The Friedel sum rule for a substitutional impurity

A substitutional impurity whose ion carries Z more units of charge than the host ion is screened when Z extra electrons gather around it. The potential that gathers these electrons also scatters the electrons at the Fermi surface. The Friedel sum rule expresses the number of gathered electrons through the phase shifts of that scattering. We derive it by counting the electrons inside a sphere around the impurity and letting the radius of the sphere grow.

1. Premises

(P1) Host. The conduction electrons are independent, nonrelativistic particles of mass m, charge −e and spin 1/2. They move at zero temperature in a uniform positive background. Their energy, measured from the bottom of the band, is E = ħ²k²/(2m), and their density is n = k_F³/(3π²), where k_F is the Fermi wave number and E_F the Fermi energy. Each host atom supplies z electrons.

(P2) Impurity. One host ion of charge ze, at the origin, is replaced by an ion of charge (z + Z)e. Core electrons are counted as part of the ions. No other ion moves, so the positive charge changes by Ze. The number Z is the excess valence.

(P3) Potential. The impurity and its screening cloud together act on each electron through a potential energy V(r). It is real, spherically symmetric, independent of spin, bounded, piecewise continuous, and zero beyond a radius a. It may have bound states, but it has no state at threshold: for no angular momentum l does the zero-energy radial function u, defined below, that is regular at the origin continue as r^(−l) for r > a.

(P4) Filling. The host is infinite and acts as a reservoir, so a single impurity leaves E_F unchanged. Every orbital below E_F, bound or extended, holds two electrons.

(P5) Perfect screening. Let ΔN(R) be the number of electrons inside a sphere of radius R around the impurity, minus the number in the same sphere of the pure host. The net charge in the sphere, e[Z − ΔN(R)], tends to zero as R → ∞.

By Gauss's law the radial electric field at the surface of the sphere is e[Z − ΔN(R)]/(4πε₀R²). Premise P5 therefore says that no Coulomb field proportional to 1/R² survives at large distance. It is the one condition of self-consistency that we impose on V.

We shall split ΔN(R) into contributions ΔN_l(R) of definite angular momentum. By convention the limit R → ∞ is taken at fixed l, and the sum over l afterwards. The result of these two operations is the displaced electron number ΔN, and P5 reads

ΔN = Z.   (1)

2. Partial waves and phase shifts

Because V is spherically symmetric, the orbitals can be chosen as [u(r)/r] Y_lμ(θ, φ), where Y_lμ is a normalised spherical harmonic and μ = −l, …, l. With U = (2m/ħ²)V, the real radial function u obeys

u″ + [k² − l(l + 1)/r² − U(r)] u = 0.   (2)

A prime denotes the derivative of a function with respect to its own argument. The regular solution behaves as r^(l+1) at the origin.

Where U vanishes, two independent solutions in the variable x = kr are

s_l(x) = x j_l(x),   c_l(x) = −x y_l(x),

with j_l and y_l the spherical Bessel functions of the first and second kind. The signs are such that s_0 = sin x and c_0 = cos x. We use three standard properties of these functions. For x → 0, s_l is proportional to x^(l+1) and c_l to x^(−l). Their Wronskian is

s_l′c_l − s_l c_l′ = 1.   (3)

Their complex combination has the form

h_l(x) = c_l + i s_l = e^(i(x − lπ/2)) p_l(1/x),   (4)

where p_l is a polynomial with p_l(0) = 1.

For r > a the regular solution is a real combination of s_l and c_l. We fix its amplitude and define the phase shift δ_l(k) by writing

u(r) = f(kr),   f(x) = s_l(x) cos δ_l + c_l(x) sin δ_l.   (5)

By (4), u approaches sin(kr − lπ/2 + δ_l) at large r. In the pure host δ_l = 0 and u = s_l(kr) at all r.

Continuity of u and u′ at r = a gives k f′(ka) u(a) = f(ka) u′(a). Inserting (5) and solving for the tangent,

tan δ_l = [k s_l′(ka) u(a) − s_l(ka) u′(a)] / [c_l(ka) u′(a) − k c_l′(ka) u(a)].   (6)

This fixes δ_l up to a multiple of π. We choose the branch that is continuous in k for k > 0 and tends to zero as k → ∞. Since the solution of (2) depends continuously on the strength of the potential, this is also the branch that starts from zero when V is switched on gradually at fixed k.

Equation (6) gives the behaviour at small k as well. Its right side does not depend on the normalisation of u, so we may scale u to have u/r^(l+1) → 1 at the origin; then u(a) and u′(a) have finite limits as k → 0. The numerator is of order k^(l+1). The leading term of the denominator is proportional to k^(−l)[u′(a) + l u(a)/a]. This bracket vanishes at k = 0 precisely when u continues as r^(−l), which P3 excludes. Hence

sin δ_l = O(k^(2l+1))   as k → 0.   (7)

3. The number of electrons inside a sphere

Two functions of unit asymptotic amplitude, with wave numbers k₁ and k₂, have an overlap on 0 < r < ∞ equal to π/2 times the Dirac delta function of k₁ − k₂. The extended states are therefore normalised on the scale of k by a factor √(2/π). Let the channel l also contain b_l bound levels, with radial functions u_b normalised to unity. They have negative energy, so by P4 they are filled.

To count the electrons within the radius R we integrate the squared modulus of each occupied orbital over the sphere. The angular integral gives one, the 2l + 1 values of μ contribute equally, and spin supplies a factor 2. Subtracting the same count for the pure host, which has no bound states and the same k_F, we obtain

ΔN_l(R) = 2(2l + 1) { Σ_b ∫₀^R u_b² dr + (2/π) ∫₀^(k_F) dk ∫₀^R [u² − s_l(kr)²] dr }.   (8)

The radial integral of u² runs through the region r < a, where u depends on the detailed shape of V. The next step replaces it by quantities evaluated at r = R.

4. The radial integral as a surface term

Let w = ∂u/∂k at fixed r. The potential does not depend on k, so differentiation of (2) gives

w″ + [k² − l(l + 1)/r² − U(r)] w = −2k u.   (9)

Multiply (2) by w and (9) by u, and subtract. The terms in square brackets cancel, and with them the potential:

(u′w − u w′)′ = u″w − u w″ = 2k u².

Both u and w vanish as r^(l+1) at the origin, so integration from 0 to R leaves the upper boundary term:

∫₀^R u² dr = (u′w − u w′)/(2k), evaluated at r = R.   (10)

Take R > a, so that (5) applies, and put x = kR. The function u depends on k through its argument and through δ_l. With the abbreviation g = ∂f/∂δ_l = c_l cos δ_l − s_l sin δ_l, the four quantities in (10) are

u = f,
u′ = k f′,
w = R f′ + (dδ_l/dk) g,
w′ = f′ + x f″ + k (dδ_l/dk) g′.

Collecting terms,

u′w − u w′ = k (dδ_l/dk)(f′g − f g′) + G[f],

where we have defined

G[f] = x(f′² − f f″) − f f′.   (11)

Written out in s_l and c_l, the combination f′g − f g′ is (s_l′c_l − s_l c_l′)(cos²δ_l + sin²δ_l), which equals 1 by (3). Thus

∫₀^R u² dr = (1/2) dδ_l/dk + G[f]/(2k).   (12)

For the pure host the same formula holds with δ_l = 0 and f = s_l, and it gives G[s_l]/(2k).

We need the difference of the two expressions. Since G is a quadratic form in its argument, (5) gives

G[f] = G[s_l] cos²δ_l + A_l sin δ_l cos δ_l + G[c_l] sin²δ_l,

with the cross term A_l(x) = G[s_l + c_l] − G[s_l] − G[c_l]. Writing B_l(x) = G[c_l] − G[s_l] and using cos²δ_l − 1 = −sin²δ_l, we find

∫₀^R [u² − s_l(kr)²] dr = (1/2) dδ_l/dk + (sin δ_l/(2k)) [A_l(kR) cos δ_l + B_l(kR) sin δ_l].   (13)

On insertion into (8), the first term is a total derivative and integrates to the difference of the phase shifts at the ends of the occupied range. Therefore

ΔN_l(R) = 2(2l + 1) { Σ_b ∫₀^R u_b² dr + [δ_l(k_F) − δ_l(0)]/π + T_l(R)/π },   (14)

where δ_l(0) is the limit for k → 0 and the remainder is

T_l(R) = ∫₀^(k_F) (sin δ_l/k) [A_l(kR) cos δ_l + B_l(kR) sin δ_l] dk.   (15)

No expansion in 1/R or in the strength of V has been made: (14) holds for every R > a.

5. The remainder vanishes for a large sphere

We first find A_l and B_l at large argument. Applying the quadratic form G to h_l = c_l + i s_l gives G[h_l] = B_l + iA_l. The definition (11) can be rearranged as

G[h_l] = −h_l² [x (ln h_l)″ + (ln h_l)′].

By (4), (ln h_l)′ = i + O(1/x²) and (ln h_l)″ = O(1/x³). Hence G[h_l] = −i e^(i(2x − lπ)) + O(1/x), and its imaginary and real parts are

A_l = −cos(2x − lπ) + O(1/x),   B_l = sin(2x − lπ) + O(1/x).   (16)

At each fixed k > 0, the square bracket in (15) therefore differs from −cos(2kR − lπ + δ_l) by an amount that tends to zero as R → ∞.

The integral (15) extends down to k = 0, where kR is not large, so we also need a bound that holds on the whole range. For small x, each term of (11) lowers the power of x in the product of two functions by one. The product s_l c_l is proportional to x, so A_l stays bounded. The square c_l² is proportional to x^(−2l), so B_l grows no faster than x^(−2l−1). Together with (16), this shows that there is a constant C for which

|A_l(x)| ≤ C,   |B_l(x)| ≤ C[1 + x^(−2l−1)]   for all x > 0.

By (7) there is a second constant C₁ with |sin δ_l| ≤ C₁k^(2l+1) on 0 < k ≤ k_F. For R > a it follows that

|B_l(kR) sin δ_l| ≤ C[1 + C₁a^(−2l−1)],   |sin δ_l|/k ≤ C₁k_F^(2l).

The integrand of (15) is thus bounded by a constant independent of k and R. By the bounded convergence theorem we may replace the square bracket by its large-argument form, with an error that vanishes in the limit:

T_l(R) + ∫₀^(k_F) (sin δ_l/k) cos(2kR − lπ + δ_l) dk → 0   as R → ∞.

The integral here is the real part of a Fourier integral, in the variable 2R, of the bounded function (−1)^l e^(iδ_l) sin δ_l/k over a finite interval. By the Riemann–Lebesgue lemma it tends to zero. Hence

T_l(R) → 0   as R → ∞.   (17)

6. Bound states and the sum rule

As R → ∞, each bound-state integral in (14) tends to one, and their sum tends to b_l. With (17),

ΔN_l(∞) = 2(2l + 1) { b_l + [δ_l(k_F) − δ_l(0)]/π }.   (18)

Levinson's theorem states that, for a bounded potential of finite range with no state at threshold, δ_l(0) − δ_l(∞) = πb_l. Premise P3 supplies these conditions, and our choice of branch makes δ_l(∞) = 0. The term −δ_l(0)/π in (18) therefore cancels b_l, and

ΔN_l(∞) = (2/π)(2l + 1) δ_l(k_F).   (19)

Summing over the channels,

ΔN = (2/π) Σ_l (2l + 1) δ_l(k_F),   (20)

where here and below the sum runs over l = 0, 1, 2, …. Equation (20) rests on P1, P3 and P4, and it holds whether or not the potential screens the impurity. Adding P2 and P5, in the form (1), and labelling the phase shifts by the energy, we arrive at the Friedel sum rule:

Z = (2/π) Σ_l (2l + 1) δ_l(E_F).   (21)

It is valid under premises P1 to P5, for any strength of the potential, with the phase shifts in radians on the branch defined in Section 2. The factor 2 counts spin, 2l + 1 counts the orbitals of a channel, and δ_l(E_F)/π is the number of electrons displaced per spin direction and per value of μ.

Two consequences follow from the derivation. First, although all occupied states contribute to the screening cloud, its total charge is determined by the phase shifts at the Fermi energy. Second, bound states must not be added to the right side of (21). They are already contained in it, because the cancellation in (18) has absorbed them into the branch of δ_l.

7. The limit of a weak potential

The sign of the phase shifts, and the form of the rule for small V, follow from a second Wronskian identity. The function u₀(r) = s_l(kr) solves (2) with U = 0, so

(u₀u′ − u₀′u)′ = U u₀u.

The bracket on the left vanishes at the origin. For r > a it equals −k sin δ_l, by (3) and (5). Integration gives

sin δ_l = −(1/k) ∫₀^a U(r) s_l(kr) u(r) dr.   (22)

To first order in V we may replace u by s_l(kr) and sin δ_l by δ_l:

δ_l = −(1/k) ∫₀^a U(r) s_l(kr)² dr.   (23)

A weak attractive potential thus has positive phase shifts, and by (20) it gathers electrons. Insert (23) into (21) and use the addition theorem of the spherical Bessel functions, Σ_l (2l + 1) s_l(x)² = x². The result is

Z = −(2k_F/π) ∫₀^a U(r) r² dr = −D(E_F) ∫ V d³r.   (24)

Here D(E_F) = dn/dE_F = mk_F/(π²ħ²) = 3n/(2E_F) is the density of states of the host per unit volume, for both spins. To first order in V, the sum rule fixes the volume integral of the potential at −Z/D(E_F), whatever its shape.

8. The residual resistivity

The phase shifts constrained by (21) also determine the resistivity caused by the impurities. For this step we add one premise: impurities of number density n_i are placed at random and scatter independently, and transport obeys the linearised Boltzmann equation. For elastic scattering in an isotropic band that equation gives

ρ = m/(ne²τ),   1/τ = n_i v_F σ_tr,   (25)

where v_F = ħk_F/m. The transport cross section σ_tr and the scattering amplitude F at the Fermi energy are

σ_tr = 2π ∫₋₁¹ |F|² (1 − t) dt,   F = (1/k_F) Σ_l (2l + 1) e^(iδ_l) sin δ_l P_l(t).

Here t is the cosine of the scattering angle, P_l is a Legendre polynomial, and δ_l now stands for δ_l(E_F).

The Legendre polynomials are orthogonal on −1 ≤ t ≤ 1, and the integral of P_l² is 2/(2l + 1). The factor t couples neighbouring values of l, the integral of tP_l P_(l+1) being 2(l + 1)/[(2l + 1)(2l + 3)]. These two integrals give

σ_tr = (4π/k_F²) Σ_l [(2l + 1) sin²δ_l − 2(l + 1) sin δ_l sin δ_(l+1) cos(δ_l − δ_(l+1))].

A shift of the index turns Σ_l (2l + 1) sin²δ_l into Σ_l (l + 1)(sin²δ_l + sin²δ_(l+1)). The identity sin²α + sin²β − 2 sin α sin β cos(α − β) = sin²(α − β) then yields

σ_tr = (4π/k_F²) S,   S = Σ_l (l + 1) sin²(δ_l − δ_(l+1)).   (26)

With the atomic fraction of impurities η = zn_i/n, equation (25) becomes

ρ = 4πħηS/(ze²k_F).   (27)

9. Numerical illustration: a model of Si in Al

For Si in Al we take Z = 1. The host is represented by a free-electron gas with the free-electron mass, an assumed z = 3 electrons per atom and an assumed density n = 1.8 × 10²³ cm⁻³. The screened impurity is represented by an assumed square well, V = −V₀ for r < a, which fills the volume of one host atom: 4πa³/3 = z/n. All the numbers that follow belong to this model.

The host has k_F = 17.5 nm⁻¹ and E_F = 11.6 eV, and the radius of the well is a = 0.158 nm. The product

X = k_F a = (9πz/4)^(1/3) = 2.768

is independent of n. The depth V₀ is the one remaining parameter, and the sum rule determines it.

Inside the well, the regular solution at the Fermi energy is proportional to s_l(Yr/a), with Y = X√(1 + V₀/E_F). Insert it into (6) and remove the derivatives with the recurrence s_l′(x) = (l + 1)s_l(x)/x − s_(l+1)(x), which c_l obeys too. The terms containing l + 1 as a factor cancel, leaving

tan δ_l = [Y s_(l+1)(Y) s_l(X) − X s_(l+1)(X) s_l(Y)] / [X s_l(Y) c_(l+1)(X) − Y s_(l+1)(Y) c_l(X)].   (28)

We solve (21) with (28) numerically, keeping the channels up to l = 8. The root is

V₀/E_F = 0.2111,   V₀ = 2.45 eV.

Extending the sum to l = 12 changes it by less than one part in a million. The denominator of (28) stays positive in the retained channels as the depth grows from zero to V₀, so the principal value of the arctangent is the required branch.

The well also satisfies P3. At zero energy the interior solution for l = 0 is sin(K₀r), with K₀ = k_F√(V₀/E_F). A threshold state first appears when its slope vanishes at r = a, that is, at K₀a = π/2. Here K₀a = 1.27, which is smaller, so the channel l = 0 has neither a threshold state nor a bound state. The other channels have none either, since their centrifugal term is repulsive.

The phase shifts and the displaced electron numbers (19) are:

l          δ_l(E_F) in rad     (2/π)(2l + 1)δ_l
0          0.2869              0.1827
1          0.2680              0.5119
2          0.0793              0.2523
3          0.0107              0.0477
4          0.0009              0.0051

The channels l = 5 to 8 together add 3.8 × 10⁻⁴, which brings the total to 1.0000. The channel l = 1 holds the largest share of the screening electron. The first-order rule (24) would give V₀ = 2ZE_F/(3z) = 2.58 eV, which exceeds the depth found from the full phase shifts by 5.2 percent.

The depth V₀ is varied in the figure at fixed X = 2.768, which shows the displaced electron number (20), its first-order value 3zV₀/(2E_F), and the contributions (19) of the channels l = 0, 1 and 2. The channel l = 1 contributes most throughout the range shown. The full sum rises above the first-order line as the well deepens, and it meets the screening condition ΔN = Z at V₀/E_F = 0.2111, before that line does.

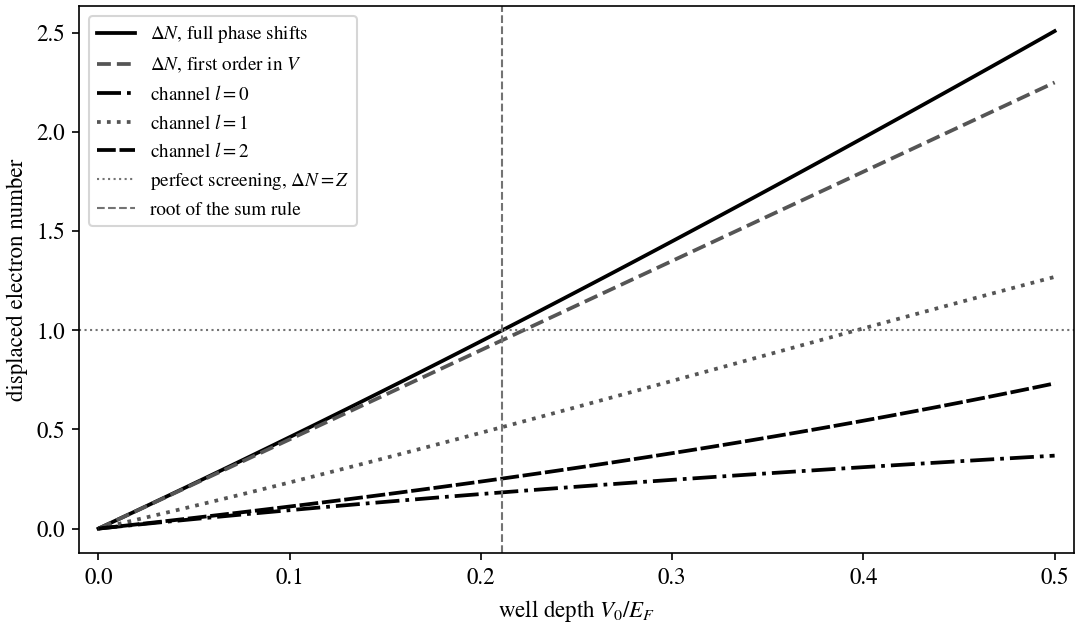

These phase shifts give S = 0.0852 and σ_tr = 0.00351 nm². At an impurity fraction of 1 atomic percent, (27) gives the model a residual resistivity ρ = 8.40 × 10⁻¹⁰ Ω m. The set δ_0 = π/2, with all other phase shifts zero, satisfies (21) for the same Z, but it has S = 1 and gives 9.85 × 10⁻⁹ Ω m, larger by a factor of 11.7. The sum rule thus fixes the total of the displaced electron numbers, while the resistivity depends on how that total is divided among the channels.